Self-interaction and the fields felt by occupied and virtual orbitals

1. Conventions and claims

Atomic units are used: energies in hartree, lengths in bohr. N electrons move about a fixed nucleus of charge Z. The nonrelativistic Hamiltonian H contains h = −½∇² + v(r) for each electron and w = 1/|r − r′| for each pair. The potential v is real, local and spin-free, with v = −Z/r + O(r⁻²) at large r; the bare nucleus is a special case. The variable x stands for position and spin, and ∫dx includes the spin sum.

The state Φ is a normalised Slater determinant of N orthonormal spin orbitals of definite spin, with energy E = ⟨Φ|H|Φ⟩. Indices i, j, k label occupied orbitals. The index a labels a virtual orbital, meaning a normalised function orthogonal to all occupied ones. Indices p, q label either kind. The orbitals considered are bounded and decay exponentially.

For a bounded, exponentially decaying density σ, the multipole expansion gives

∫ w σ(x′) dx′ = (1/r) ∫ σ(x′) dx′ + O(r⁻²).   (1)

Each route constructs a one-electron operator f. The orbital energy and the field felt by an orbital are defined by

ε_p = ⟨χ_p|f|χ_p⟩,   U_p = (fχ_p + ½∇²χ_p)/χ_p,   (2)

the second wherever χ_p ≠ 0. A virtual orbital need not be an eigenfunction of f.

Tail premise for χ_p: along the ray on which r → ∞, χ_p has no zeros beyond some radius, and χ_j/χ_p stays bounded for every occupied χ_j of the same spin. We assume this for the highest occupied orbital and for the virtual orbital considered.

Claims:

(A) An occupied orbital does not act on itself. Hence ε_i contains N − 1 pair interactions, while ε_a contains N.

(B) Up to O(r⁻²), the far field is −(Z − N + 1)/r for the highest occupied orbital and −(Z − N)/r for a virtual orbital.

(C) The self-energy that is removed equals 5Z/16 hartree for a hydrogenic 1s orbital.

2. First route: variation of the orbitals in real space

Step 1. Energy. Define the pair potentials and the Coulomb and exchange operators by

V_pq(r) = ∫ w χ_p*(x′) χ_q(x′) dx′,

J_q χ_p = V_qq χ_p,   K_q χ_p = V_qp χ_q.   (3)

Write h_pp = ⟨χ_p|h|χ_p⟩, J_pq = ⟨χ_p|J_q|χ_p⟩ and K_pq = ⟨χ_p|K_q|χ_p⟩. For opposite spins V_qp = 0, so K_pq = 0. The Slater–Condon rules give

E = Σ_i h_ii + ½ Σ_i Σ_{j≠i} (J_ij − K_ij).   (4)

Step 2. Variation. Make E stationary under the constraints ⟨χ_i|χ_j⟩ = δ_ij, with multipliers λ_ji. Vary χ_i*. Each pair containing i occurs twice in the double sum, which cancels the factor ½:

[h + Σ_{j≠i} (J_j − K_j)] χ_i = Σ_j λ_ji χ_j.   (5)

At this stage each orbital has its own operator.

Step 3. Cancellation. Put p = q = i in (3). Both operators return the same function, so at every point

(J_i − K_i) χ_i = V_ii χ_i − V_ii χ_i = 0.   (6)

The term j = i may therefore be added to (5). All occupied orbitals then share one Hermitian operator, the Fock operator

f = h + Σ_j (J_j − K_j),   (7)

with the sum over all N occupied orbitals.

Step 4. Canonical orbitals. The operator f depends on the orbitals through Σ_j χ_j(x)χ_j*(x′), which a unitary mixing of the occupied orbitals leaves unchanged. The matrix λ_ji = ⟨χ_j|f|χ_i⟩ is Hermitian, so such a mixing diagonalises it:

fχ_i = ε_i χ_i.

Equation (6) holds for any function, and so for the mixed orbitals too.

Step 5. Counting. Take diagonal elements of (7) and use (6):

ε_i = h_ii + Σ_{j≠i} (J_ij − K_ij),

ε_a = h_aa + Σ_j (J_aj − K_aj).   (8)

No further term drops out. Expanding the square shows that

J_pq − K_pq = ½ ∬ w |χ_p(x)χ_q(x′) − χ_q(x)χ_p(x′)|² dx dx′,

which is zero for p = q and positive for two orthogonal orbitals. Thus ε_i has N − 1 positive pair terms and ε_a has N. This is (A).

Now move one electron from i to a with all orbitals fixed. By (4) and (8), removing it changes the energy by −ε_i. Adding it in χ_a changes the energy by ε_a less the interaction with the electron just removed. The excitation energy is

ΔE = ε_a − ε_i − (J_ia − K_ia).   (9)

Step 6. Far field. Insert (7) in (2), with the self term removed by (6):

U_i = v + Σ_{j≠i} V_jj − Σ_{j≠i} V_ji χ_j/χ_i,

U_a = v + Σ_j V_jj − Σ_j V_ja χ_j/χ_a.   (10)

By (1) and orthonormality, V_pq = δ_pq/r + O(r⁻²). Each direct term therefore contributes 1/r. Each remaining exchange term is a potential of order r⁻² times a ratio that the tail premise bounds. There are N − 1 direct terms in U_i and N in U_a, so

U_i = −(Z − N + 1)/r + O(r⁻²)   (highest occupied),

U_a = −(Z − N)/r + O(r⁻²)   (virtual).   (11)

This is (B).

Step 7. Size of the self term. The classical Coulomb energy of the total density is ½ Σ_i Σ_j J_ij, diagonal included. It contains a spurious J_ii/2 for each electron, which the exchange term −K_ii/2 cancels.

A hydrogenic 1s orbital has the density (Z³/π) exp(−2Zr). By the shell theorem, charge inside r acts from the centre and each outer shell contributes its charge divided by its radius:

V_ii(r) = (4Z³/r) ∫_0^r r′² exp(−2Zr′) dr′ + 4Z³ ∫_r^∞ r′ exp(−2Zr′) dr′

= [1 − (1 + Zr) exp(−2Zr)]/r.

Average this over the same density:

J_ii = 4Z³ ∫_0^∞ [r exp(−2Zr) − r exp(−4Zr) − Zr² exp(−4Zr)] dr

= Z (1 − 1/4 − 1/8) = 5Z/8.

Hence J_ii/2 = 5Z/16. This is (C).

3. Second route: operator algebra of electron removal and addition

This route starts again from H and uses none of (4) to (11).

Step 1. Operators. Complete the occupied orbitals to an orthonormal basis. Introduce annihilation operators c_p with {c_p, c_q†} = δ_pq and {c_p, c_q} = 0, the field ψ(x) = Σ_p χ_p(x) c_p, and the density n(x) = ψ†(x)ψ(x). The integral of n is the number operator. Then

H = ∫ ψ†(x) h ψ(x) dx + ½ ∬ w ψ†(x)ψ†(x′)ψ(x′)ψ(x) dx dx′.

The anticommutation rules give

[ψ(x), H] = hψ(x) + ∫ w n(x′) ψ(x) dx′.   (12)

In the last term ψ acts first. The density operator therefore measures the electrons that remain after one has been taken out at x.

Define the states with one electron fewer and one electron more, at fixed orbitals:

Φ_i = c_i Φ,   Φ^a = c_a† Φ.

The orbitals are the amplitudes χ_i(x) = ⟨Φ_i|ψ(x)|Φ⟩ and χ_a(x) = ⟨Φ|ψ(x)|Φ^a⟩. Define f by replacing ψ with its commutator in these amplitudes:

fχ_i = ⟨Φ_i|[ψ(x), H]|Φ⟩,   fχ_a = ⟨Φ|[ψ(x), H]|Φ^a⟩.   (13)

Step 2. Stationarity. Apart from a phase, the first-order changes of a normalised determinant are complex multiples of the states c_a†c_i Φ. A stationary energy thus requires ⟨Φ|c_i†c_a H|Φ⟩ = 0 for all i and a.

Project the first of (13) on the basis, which replaces ψ(x) by c_p. Use c_a Φ = 0 and c_j†c_i Φ = δ_ij Φ:

⟨χ_a|f|χ_i⟩ = ⟨Φ|c_i†c_a H|Φ⟩ = 0,

⟨χ_j|f|χ_i⟩ = E δ_ij − ⟨Φ_i|H|Φ_j⟩.

The second matrix is Hermitian. Choose the occupied orbitals to diagonalise it; then fχ_i = ε_i χ_i. Project the second of (13) on χ_a and use c_a Φ^a = Φ. The results are

ε_i = E − ⟨Φ_i|H|Φ_i⟩,   ε_a = ⟨Φ^a|H|Φ^a⟩ − E.   (14)

Step 3. Counting. In a determinant, the pair part of H has a nonzero expectation value when the two orbitals it empties are the two it refills. These orbitals are distinct, because c_p c_p = 0. The interaction energy is therefore a sum over distinct occupied pairs, and each term depends on its own two orbitals alone. The differences (14) contain

N(N − 1)/2 − (N − 1)(N − 2)/2 = N − 1 pairs for ε_i,

(N + 1)N/2 − N(N − 1)/2 = N pairs for ε_a.

This is (A). A self term never arises.

Step 4. Sources of the field. Let ψ act on the two right-hand states in (13):

ψ(x)Φ = Σ_j χ_j(x) Φ_j,

ψ(x)Φ^a = χ_a(x) Φ − Σ_j χ_j(x) c_a†c_j Φ.

With (12) this gives

fχ_i = hχ_i + Σ_j χ_j(x) ∫ w ⟨Φ_i|n(x′)|Φ_j⟩ dx′,

fχ_a = hχ_a + χ_a(x) ∫ w ⟨Φ|n(x′)|Φ⟩ dx′ − Σ_j χ_j(x) ∫ w ⟨Φ|n(x′) c_a†c_j|Φ⟩ dx′.   (15)

Insert n = Σ_pq χ_p* χ_q c_p†c_q and write ρ = Σ_k |χ_k|². The source densities are

⟨Φ_i|n|Φ_j⟩ = δ_ij ρ − χ_j* χ_i,

⟨Φ|n|Φ⟩ = ρ,   ⟨Φ|n c_a†c_j|Φ⟩ = χ_j* χ_a.   (16)

They are bounded and decay exponentially, so (1) applies.

Step 5. Far field. The total charge of each source is a matrix element of the number operator. The states Φ_j are orthonormal and hold N − 1 electrons. The state c_a†c_j Φ is orthogonal to Φ. Hence

∫ ⟨Φ_i|n|Φ_j⟩ dx′ = (N − 1) δ_ij,

∫ ⟨Φ|n|Φ⟩ dx′ = N,   ∫ ⟨Φ|n c_a†c_j|Φ⟩ dx′ = 0.

Divide (15) by χ_i or χ_a. Under the tail premise the sources of zero charge contribute O(r⁻²). What remains is

U_i = −Z/r + (N − 1)/r + O(r⁻²),   U_a = −Z/r + N/r + O(r⁻²).

This is (B). The highest occupied orbital feels the system left after its removal. A virtual orbital feels the whole N-electron system.

Step 6. Size of the self term. On a one-electron state the two annihilators in the pair part of H give zero. The whole classical Coulomb energy of that state's density is therefore spurious. Compute it in Fourier space, where w becomes 4π/κ² at wave number κ. The hydrogenic 1s density has the transform

S(κ) = (4Z³/κ) ∫_0^∞ r exp(−2Zr) sin(κr) dr = [1 + κ²/(4Z²)]⁻².

By Parseval's theorem, and with κ = 2Z tan θ, the energy is

½ ∫ (4π/κ²) S² d³κ/(2π)³ = (1/π) ∫_0^∞ S² dκ

= (2Z/π) ∫_0^{π/2} cos⁶θ dθ = (2Z/π)(5π/32) = 5Z/16.

This is (C).

Finally, substituting (16) in (15) reproduces (7). The two routes define the same operator.

4. Sodium: occupied 3s against virtual 3p

Take Z = N = 11 and the determinant 1s²2s²2p⁶3s¹, with the 3s orbital spin up and highest. Then ε_3s contains 10 pair interactions and the 3s far field is −1/r. A virtual 3p orbital has 11 pair interactions, and its field has no 1/r term. A hydrogenic 1s orbital at this nuclear charge has the spurious self-energy 3.44 hartree, or 93.5 eV.

Model. Replace the nucleus and the ten core electrons by the fixed potential

v = −1/r + B/r²,

with an assumed B = 0.5 hartree bohr². The numbers below belong to this model. It has Z = N = 1, so Z − N is unchanged.

Write χ = P(r) Y_lm/r times a spin function, with normalised spherical harmonics. The function P = A r^ν exp(−r/ν), with A fixed by ∫P² dr = 1, obeys P″ = [ν(ν − 1)/r² − 2/r + 1/ν²] P. It gives an eigenfunction of h with energy e if

ν(ν − 1) = l(l + 1) + 2B,   e = −1/(2ν²),

where ν is the positive root. These nodeless s and p solutions stand for 3s and 3p:

ν_s = 1.62,   e_s = −0.191 hartree,

ν_p = 2.30,   e_p = −0.0943 hartree.

Occupy χ_s with spin up. Then f = h + J_s − K_s, and (6) gives fχ_s = e_s χ_s. The orbital is self-consistent, with ε_s = e_s, although its self term J_ss/2 = 0.133 hartree is not zero. The tail premise is trivial for χ_s. It holds for χ_p off its angular nodes, because ν_p > ν_s makes P_s/P_p tend to zero.

Fields. Let r_< and r_> be the smaller and the larger of r and r′. In the Legendre expansion of w, the s density selects the monopole term and the s–p product selects the dipole term, whose angular factor is 1/3:

V_ss(r) = ∫ P_s(r′)² (1/r_>) dr′,

X(r) = (1/3) ∫ P_s(r′) P_p(r′) (r_</r_>²) dr′.

Equation (10) becomes

U_s = v,   U_p↓ = v + V_ss,   U_p↑ = v + V_ss − X P_s/P_p.

Define the attracting charge as −r(U − B/r²). For 3s it equals 1 at every radius. For the virtual 3p it tends to zero:

r (bohr) | 3p, spin down | 3p, spin up
2 | 0.338 | 0.551
4 | 0.0706 | 0.259
8 | 0.00161 | 0.0527
12 | 2.48 × 10⁻⁵ | 0.0131

Energies. The two integrals are

J_sp = ∫ P_p² V_ss dr = 0.173 hartree,

K_sp = ∫ P_s P_p X dr = 0.0260 hartree (parallel spins).

By (8), ε_p↓ = e_p + J_sp = 0.0789 hartree and ε_p↑ = e_p + J_sp − K_sp = 0.0529 hartree. Both are positive, although e_p is negative. The gap ε_p↑ − ε_s is 6.64 eV. Equation (9) subtracts the extra interaction and returns the excitation energy e_p − e_s = 2.63 eV.

No other p function has a negative orbital energy in this model. Let u(r) be any normalised real radial function with u(0) = 0, and put Q = ∫ (u²/r²) dr. Bound the parts of ⟨f⟩ in turn:

(i) Hardy's inequality gives ½ ∫ u′² dr ≥ Q/8. The centrifugal and core terms add (1 + B)Q.

(ii) From (r′ − 2r)² ≥ 0 follows 1/r − 1/r′ ≤ r′/(4r²). Hence

1/r − V_ss = ∫_r^∞ P_s(r′)² (1/r − 1/r′) dr′ ≤ ⟨r⟩_s/(4r²),

with ⟨r⟩_s = ν_s(ν_s + ½) = 3.43 bohr. The screened nucleus lowers ⟨f⟩ by at most ⟨r⟩_s Q/4.

(iii) The exchange integral is a quadratic form in u/r with the kernel (1/3) P_s(r) P_s(r′) r_<²/r_>. By the Cauchy–Schwarz inequality it is at most CQ, where

C = (1/3) [∬ P_s(r)² P_s(r′)² (r_<⁴/r_>²) dr dr′]^(1/2) = 0.674.

Adding the parts gives, for either spin,

⟨f⟩ ≥ (9/8 + B − ⟨r⟩_s/4 − C) Q = 0.0944 Q > 0.

The field of the model ion binds a 3p electron. The Fock operator of the neutral model atom binds no p orbital.

The occupied 3s orbital feels the full charge of the model ion at every radius, whereas for a virtual 3p orbital the 3s electron screens that charge away. The curves show the attracting charge −r(U − B/r²) against r for B = 0.5 hartree bohr², and their limits are the Z − N + 1 = 1 and Z − N = 0 of claim (B). Exchange keeps the spin-up 3p curve above the spin-down one, but both tend to zero.

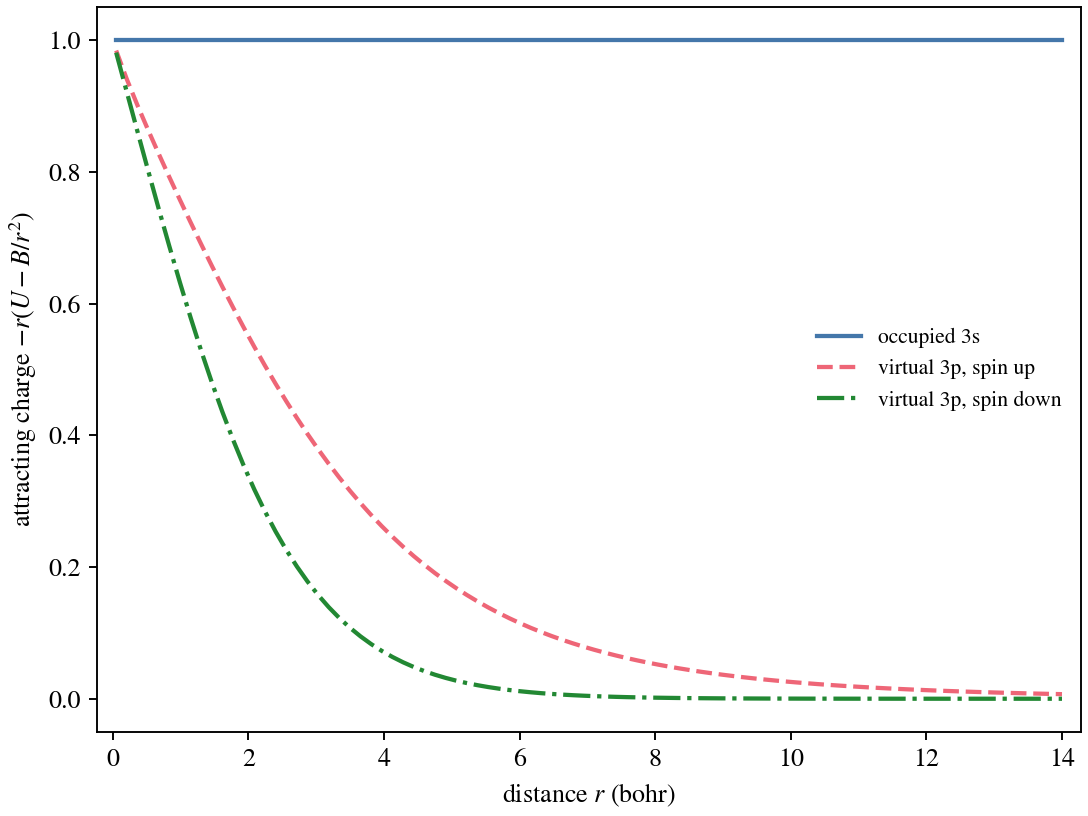

5. What each route assumes

Both routes assume the Hamiltonian of section 1 and a single determinant of orthonormal orbitals. Stationarity is used to obtain fχ_i = ε_i χ_i. The cancellation (6) and the counts in (A) hold without it. Claim (C) assumes the hydrogenic 1s density with exponent Z.

For (B), both routes need the expansion (1) and the tail premise. If an occupied orbital decays faster than another of the same spin, a ratio χ_j/χ_i in (10) is unbounded and the estimate of the cross terms is lost. Claim (A) still holds for that orbital.

The first route takes the energy (4) from the Slater–Condon rules. It needs the direct and exchange terms to carry the same kernel and the same weight. If the exchange operators in (7) were multiplied by a factor ξ, the remainder (1 − ξ)V_ii χ_i would survive in (6). Under the same tail premise the occupied far field would be −(Z − N + ξ)/r. This route refers to no state with a different electron number to obtain (A) and (B).

The second route takes the anticommutation rules, a complete one-electron basis and states of definite electron number. It needs no splitting into direct and exchange terms. It does assume that Φ_i and Φ^a are built from the orbitals of Φ, so the energies (14) are removal and addition energies at frozen orbitals.